\section*{Inhomogeneous EPR linewidth from random host nuclear isotopes}

\subsection*{Premises}

Consider an ensemble of independent donors, each binding one electron of spin $S=1/2$, in a static field $B$ along $z$. Units are SI, spin operators are dimensionless, and hyperfine couplings are energies. Brackets $\langle\cdots\rangle$ denote the ensemble average.

\begin{enumerate}
\item[P1.] Host site $l$ holds a nucleus of spin $I\ge 1/2$ with probability $f>0$ (occupation $x_l=1$) and a spinless nucleus otherwise ($x_l=0$). Sites are occupied independently.
\item[P2.] The nuclei are unpolarised. Each projection $m_l=-I,\dots,I$ has probability $1/(2I+1)$, independently of the other projections and of the occupations. The $m_l$ stay constant during a measurement.
\item[P3.] The electron $g$ factor and the couplings $a_l$ are isotropic. The wavefunction, and with it the set $\{a_l\}$, is the same for all donors and is independent of the occupations and of $f$.
\item[P4.] The field is high: $g\mu_B B$ is large compared with the nuclear Zeeman energy and with the root-mean-square (rms) hyperfine energy. The hyperfine interaction is kept to first order.
\item[P5.] Each nuclear configuration gives a sharp line; no other broadening is included.
\end{enumerate}

\subsection*{Resonance of one donor}

With nuclear $g$ factor $g_n$ and nuclear magneton $\mu_N$, the spin Hamiltonian is
\begin{equation}
H=g\mu_B B S_z-g_n\mu_N B\sum_l x_l I_{lz}+\sum_l x_l a_l\,\mathbf S\cdot\mathbf I_l .
\end{equation}
Split the coupling as
\begin{equation}
\mathbf S\cdot\mathbf I_l=S_zI_{lz}+\tfrac12\left(S_+I_{l-}+S_-I_{l+}\right).
\end{equation}
The last two terms connect states whose Zeeman energies differ by $(g\mu_B+g_n\mu_N)B$. They have no matrix elements within a degenerate Zeeman level and drop out at first order (P4). The rest is diagonal in the product states $|m_S,\{m_l\}\rangle$:
\begin{equation}
E=g\mu_B B\,m_S-g_n\mu_N B\sum_l x_l m_l+m_S\sum_l x_l a_l m_l .
\end{equation}
A transverse microwave field of frequency $\nu$ couples to $S_x$. It takes $m_S$ from $-1/2$ to $+1/2$ and leaves each $m_l$ unchanged, so the nuclear Zeeman energy cancels in the difference:
\begin{equation}\label{eq:shift}
h\nu=g\mu_B B+\delta,\qquad \delta=\sum_l y_l,\qquad y_l=x_l a_l m_l .
\end{equation}
The matrix element of $S_x$ is $1/2$ for each configuration. By P5 the normalised absorption line is therefore the probability distribution of $\delta$.

The donor's own nucleus, with coupling $a_D$ and projection $m_D$, adds $a_Dm_D$ to $h\nu$ at first order. Each value of $m_D$ gives a rigidly shifted copy of the same line. Widths below refer to one such component, and sums over $l$ omit the donor site.

\subsection*{Moments of one nuclear spin}

Put $q=2I+1$. The characteristic function of $m$ is a geometric sum:
\begin{equation}
\chi(u)=\langle e^{imu}\rangle=\frac1q\sum_{m=-I}^{I}e^{imu}=\frac{\sin(qu/2)}{q\sin(u/2)} .
\end{equation}
It is even in $u$, so the odd moments vanish. Using $\ln(\sin z/z)=-z^2/6-z^4/180+O(z^6)$ in numerator and denominator,
\begin{equation}
\ln\chi=-\frac{q^2-1}{24}\,u^2-\frac{q^4-1}{2880}\,u^4+O(u^6).
\end{equation}
In terms of $M_p=\langle m^p\rangle$ the same series reads
\begin{equation}
\ln\chi=-\frac{M_2}{2}\,u^2+\frac{M_4-3M_2^2}{24}\,u^4+O(u^6).
\end{equation}
Compare coefficients and insert $q^2=4I(I+1)+1$:
\begin{equation}\label{eq:moments}
M_2=\frac{I(I+1)}{3},\qquad M_4=\frac{I(I+1)\,[3I(I+1)-1]}{15}.
\end{equation}

\subsection*{Variance of the line}

Since $\langle m_l\rangle=0$ and $m_l$ is independent of $x_l$, the mean shift $\langle\delta\rangle$ is zero. The variance is then
\begin{equation}
\sigma^2=\langle\delta^2\rangle=\sum_{l,l'}a_la_{l'}\,\langle x_lx_{l'}\rangle\,\langle m_lm_{l'}\rangle .
\end{equation}
For $l\ne l'$, P2 gives $\langle m_lm_{l'}\rangle=0$. For $l=l'$, $x_l^2=x_l$ gives $\langle x_l^2\rangle=f$. With Eq.~\eqref{eq:moments},
\begin{equation}\label{eq:variance}
\boxed{\;\sigma^2=f\,\frac{I(I+1)}{3}\sum_l a_l^2\;}
\end{equation}
At fixed $\nu$, Eq.~\eqref{eq:shift} displaces the resonance field by $-\delta/(g\mu_B)$. The rms width of a field sweep is
\begin{equation}\label{eq:field}
\sigma_B=\frac{\sigma}{g\mu_B}=\frac{\sqrt f}{g\mu_B}\left[\frac{I(I+1)}{3}\sum_l a_l^2\right]^{1/2}.
\end{equation}
By P3 the bracket is independent of $f$. Under P1--P5 the rms width thus scales as $\sqrt f$ for $0<f\le1$, whatever the line shape.

\subsection*{Line shape and full width}

Define the lattice sums and an effective number of sites,
\begin{equation}
A_p=\sum_l a_l^p,\qquad N_{\mathrm{eff}}=\frac{A_2^2}{A_4}.
\end{equation}
The $y_l$ are independent, so the characteristic function of $\delta$ factorises:
\begin{equation}
\Phi(t)=\langle e^{i\delta t}\rangle=\prod_l\left[1-f+f\chi(a_lt)\right].
\end{equation}
Each factor equals $1-fM_2a_l^2t^2/2+fM_4a_l^4t^4/24+O(t^6)$. Take logarithms and sum:
\begin{equation}
\ln\Phi=-\frac{fM_2A_2}{2}\,t^2+\frac{(fM_4-3f^2M_2^2)A_4}{24}\,t^4+O(t^6).
\end{equation}
The first term reproduces Eq.~\eqref{eq:variance}. The second contains the fourth cumulant, $\kappa_4=(fM_4-3f^2M_2^2)A_4$. The excess kurtosis, which is zero for a Gaussian, is
\begin{equation}\label{eq:kurtosis}
\gamma_2=\frac{\kappa_4}{\sigma^4}=\frac{M_4/M_2^2-3f}{fN_{\mathrm{eff}}},\qquad
\frac{M_4}{M_2^2}=\frac95-\frac{3}{5I(I+1)} .
\end{equation}

Lyapunov's central limit theorem states that a sum of independent zero-mean variables, divided by its rms value, tends to a Gaussian if $\sum_l\langle y_l^4\rangle/\sigma^4\to0$. Here
\begin{equation}
\frac{\sum_l\langle y_l^4\rangle}{\sigma^4}=\frac{M_4/M_2^2}{fN_{\mathrm{eff}}}<\frac{9}{5fN_{\mathrm{eff}}},
\end{equation}
so the condition is met as $fN_{\mathrm{eff}}\to\infty$. In that limit the absorption at a distance $\Delta B$ from the line centre is proportional to $\exp(-\Delta B^2/2\sigma_B^2)$. It falls to one half at $\Delta B=\pm\sqrt{2\ln2}\,\sigma_B$, and its derivative has extrema at $\Delta B=\pm\sigma_B$. The full width at half maximum and the peak-to-peak width of the derivative are
\begin{equation}\label{eq:widths}
\Delta B_{1/2}=\sqrt{8\ln2}\;\sigma_B,\qquad \Delta B_{pp}=2\sigma_B\qquad(fN_{\mathrm{eff}}\gg1).
\end{equation}
Both inherit the $\sqrt f$ law in this limit.

The condition cannot be dropped. For $N$ equal couplings, $N_{\mathrm{eff}}=N$, and a fraction $(1-f)^N\ge1-fN$ of the donors has no host spin at all. For $fN\ll1$ most of the intensity then lies in a sharp line at $\delta=0$, while Eq.~\eqref{eq:variance} still holds.

\subsection*{Lattice sums for a four-valley donor}

Take the couplings to be Fermi contact interactions, with the free-electron $g$ factor set to 2:
\begin{equation}
a_l=C\,|\psi(\mathbf R_l)|^2,\qquad C=\tfrac43\,\mu_0\,\mu_B\,g_n\mu_N .
\end{equation}
Assume a diamond lattice of cubic constant $d$, hence site density $8/d^3$, with the donor at the origin. Let
\begin{equation}
\mathbf v_0=(1,1,1),\quad \mathbf v_1=(1,-1,-1),\quad \mathbf v_2=(-1,1,-1),\quad \mathbf v_3=(-1,-1,1).
\end{equation}
The donor's neighbours lie at $\boldsymbol\tau_j=(d/4)\mathbf v_j$. Assume four conduction valleys at $\mathbf k_j=(\pi/d)\mathbf v_j$, with Bloch functions $\phi_j$ whose squared modulus has cell average 1. The model state is their symmetric combination with one hydrogenic envelope:
\begin{equation}
\psi=\frac{F(r)}{2}\sum_{j=0}^3\phi_j(\mathbf r),\qquad
F=\frac{e^{-r/b}}{\sqrt{\pi b^3}},\qquad
b=\frac{4\pi\varepsilon\varepsilon_0\hbar^2}{m^*e^2}.
\end{equation}
Here $m^*$ is an isotropic effective mass and $\varepsilon$ the dielectric constant. Work to leading order in $d/b\ll1$. Cross terms between valleys then average out of the norm, and $\psi$ is normalised. Take the valleys to be equivalent, with equal density on both sublattices: $\phi_j(0)=\sqrt\eta$ and $\phi_j(\boldsymbol\tau_j)=s\sqrt\eta$, with a common phase factor $s$. The number $\eta$ measures the concentration of a Bloch function at the nuclei. Then
\begin{equation}
a_l=a_*\,w_l\,e^{-2R_l/b},\qquad a_*=\frac{C\eta}{\pi b^3},\qquad
w_l=\frac{1}{4\eta}\Bigl|\sum_j\phi_j(\mathbf R_l)\Bigr|^2 .
\end{equation}

The weights $w_l$ follow from Bloch's theorem. The donor's sublattice consists of the points $\mathbf R=(d/2)(n_2+n_3,\,n_1+n_3,\,n_1+n_2)$ with integer $n_i$. The four factors $e^{i\mathbf k_j\cdot\mathbf R}$ are
\begin{equation}
(-1)^{n_1+n_2+n_3},\qquad(-1)^{n_1},\qquad(-1)^{n_2},\qquad(-1)^{n_3},
\end{equation}
and their product is $+1$. If the three $n_i$ have the same parity, which holds for one quarter of these sites, the signs agree and $w_l=4$. Otherwise two signs are positive, two are negative, and $w_l=0$.

On the other sublattice,
\begin{equation}
\phi_j(\mathbf R+\boldsymbol\tau_0)=s\sqrt\eta\;e^{i\mathbf k_j\cdot\mathbf R}\,e^{i\mathbf k_j\cdot(\boldsymbol\tau_0-\boldsymbol\tau_j)} .
\end{equation}
The last exponential is $+1$ for $j=0$ and $-1$ for $j=1,2,3$. The product of the four signs becomes $-1$, their sum is $\pm2$, and $w_l=1$. Averaged over all sites,
\begin{equation}
\overline{w^p}=\frac{4^p}{8}+\frac12,\qquad \overline{w^2}=\frac52,\qquad \overline{w^4}=\frac{65}{2}.
\end{equation}

The weights repeat on the scale $d$ and the envelope varies on the scale $b$. To leading order, replace $w_l^p$ by its average and the sum by an integral:
\begin{equation}
A_p=a_*^p\,\overline{w^p}\,\frac{8}{d^3}\int_0^\infty4\pi r^2e^{-2pr/b}\,dr
=a_*^p\,\overline{w^p}\,\frac{N_b}{p^3},\qquad N_b=\frac{8\pi b^3}{d^3}.
\end{equation}
The omitted donor site would contribute $(4a_*)^p$, of relative order $(d/b)^3$, and does not affect the leading term. Hence
\begin{equation}\label{eq:sums}
A_2=\frac{5}{16}N_ba_*^2,\qquad A_4=\frac{65}{128}N_ba_*^4,\qquad N_{\mathrm{eff}}=\frac{5}{26}N_b .
\end{equation}
Insert $A_2$, $a_*$ and $C$ in Eq.~\eqref{eq:field}:
\begin{equation}\label{eq:model}
\sigma_B=\frac{4\mu_0\,|g_n|\,\mu_N\,\eta}{3g}\left[\frac{5fI(I+1)}{6\pi b^3d^3}\right]^{1/2}.
\end{equation}
The width falls as $b^{-3/2}$: in $A_2$ the site number $N_b$ grows as $b^3$, while the squared coupling scale $a_*^2$ falls as $b^{-6}$.

\subsection*{Illustration: arsenic in natural germanium}

Model the arsenic donor by the four-valley state, with $^{73}$Ge as the spin-carrying isotope. For the screening take $\varepsilon=16.2$, the static dielectric constant of germanium at 300~K (compiled value, Ioffe Institute). The other parameters are assumed, so the results are those of the model:
\begin{itemize}
\item nuclei: $f=0.08$, $I=4.5$, $|g_n|=0.2$;
\item lattice and Bloch functions: $d=0.57$~nm, $\eta=2000$;
\item electron: $m^*=0.2\,m_e$, $g=1.6$.
\end{itemize}

The envelope radius is $b=4.29$~nm, so $d/b=0.13$ and $N_b=1.07 \times 10^{4}$. The coupling scale is $|a_*|/h=192$~kHz. Equations~\eqref{eq:variance}, \eqref{eq:sums} and \eqref{eq:model} give
\begin{equation}
\sigma/h=8.99\ \mathrm{MHz},\qquad \sigma_B=0.401\ \mathrm{mT}.
\end{equation}
At $\nu=9.5$~GHz the spectrum is centred on $B_0=h\nu/(g\mu_B)=0.424$~T. The ratio $\sigma_B/B_0=9.5 \times 10^{-4}$ is small, as P4 requires of the host coupling.

Equation~\eqref{eq:sums} gives $fN_{\mathrm{eff}}=160\gg1$, and Eq.~\eqref{eq:kurtosis} gives $\gamma_2=0.009$. The Gaussian condition of Eq.~\eqref{eq:widths} is met, and each hyperfine component of the model donor has
\begin{equation}
\Delta B_{1/2}=0.95\ \mathrm{mT},\qquad \Delta B_{pp}=0.80\ \mathrm{mT}.
\end{equation}

The $\sqrt f$ law of Eqs.~\eqref{eq:field} and \eqref{eq:widths} gives lines of slope $1/2$ when the widths of the model donor are plotted against $f$ on logarithmic axes, with $b=4.29$~nm, $I=4.5$ and the other parameters held fixed. The rms width $\sigma_B$ holds for every $f$, whereas the lines for $\Delta B_{1/2}$ and $\Delta B_{pp}$ apply only well to the right of the mark at $f=1/N_{\mathrm{eff}}=4.9 \times 10^{-4}$. The value $f=0.08$ assumed for natural germanium lies within this Gaussian range.

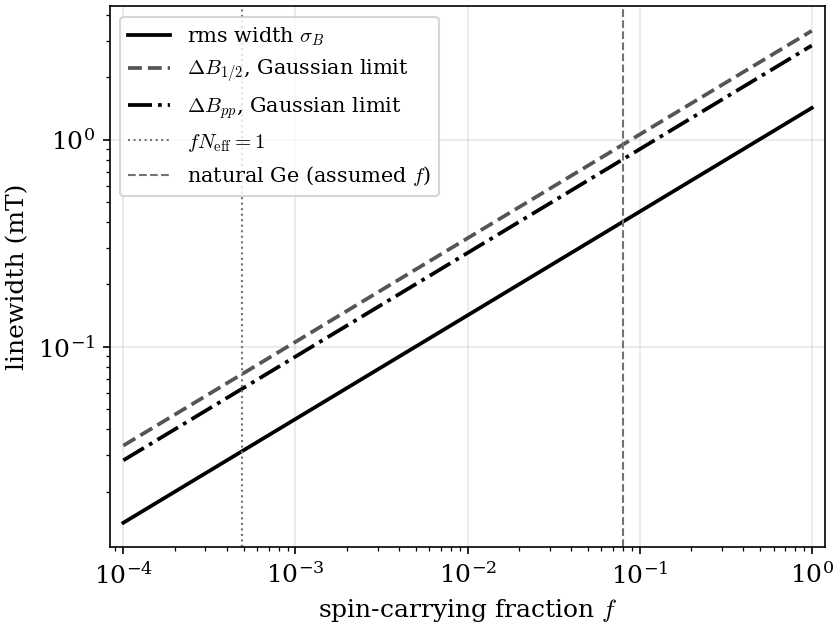

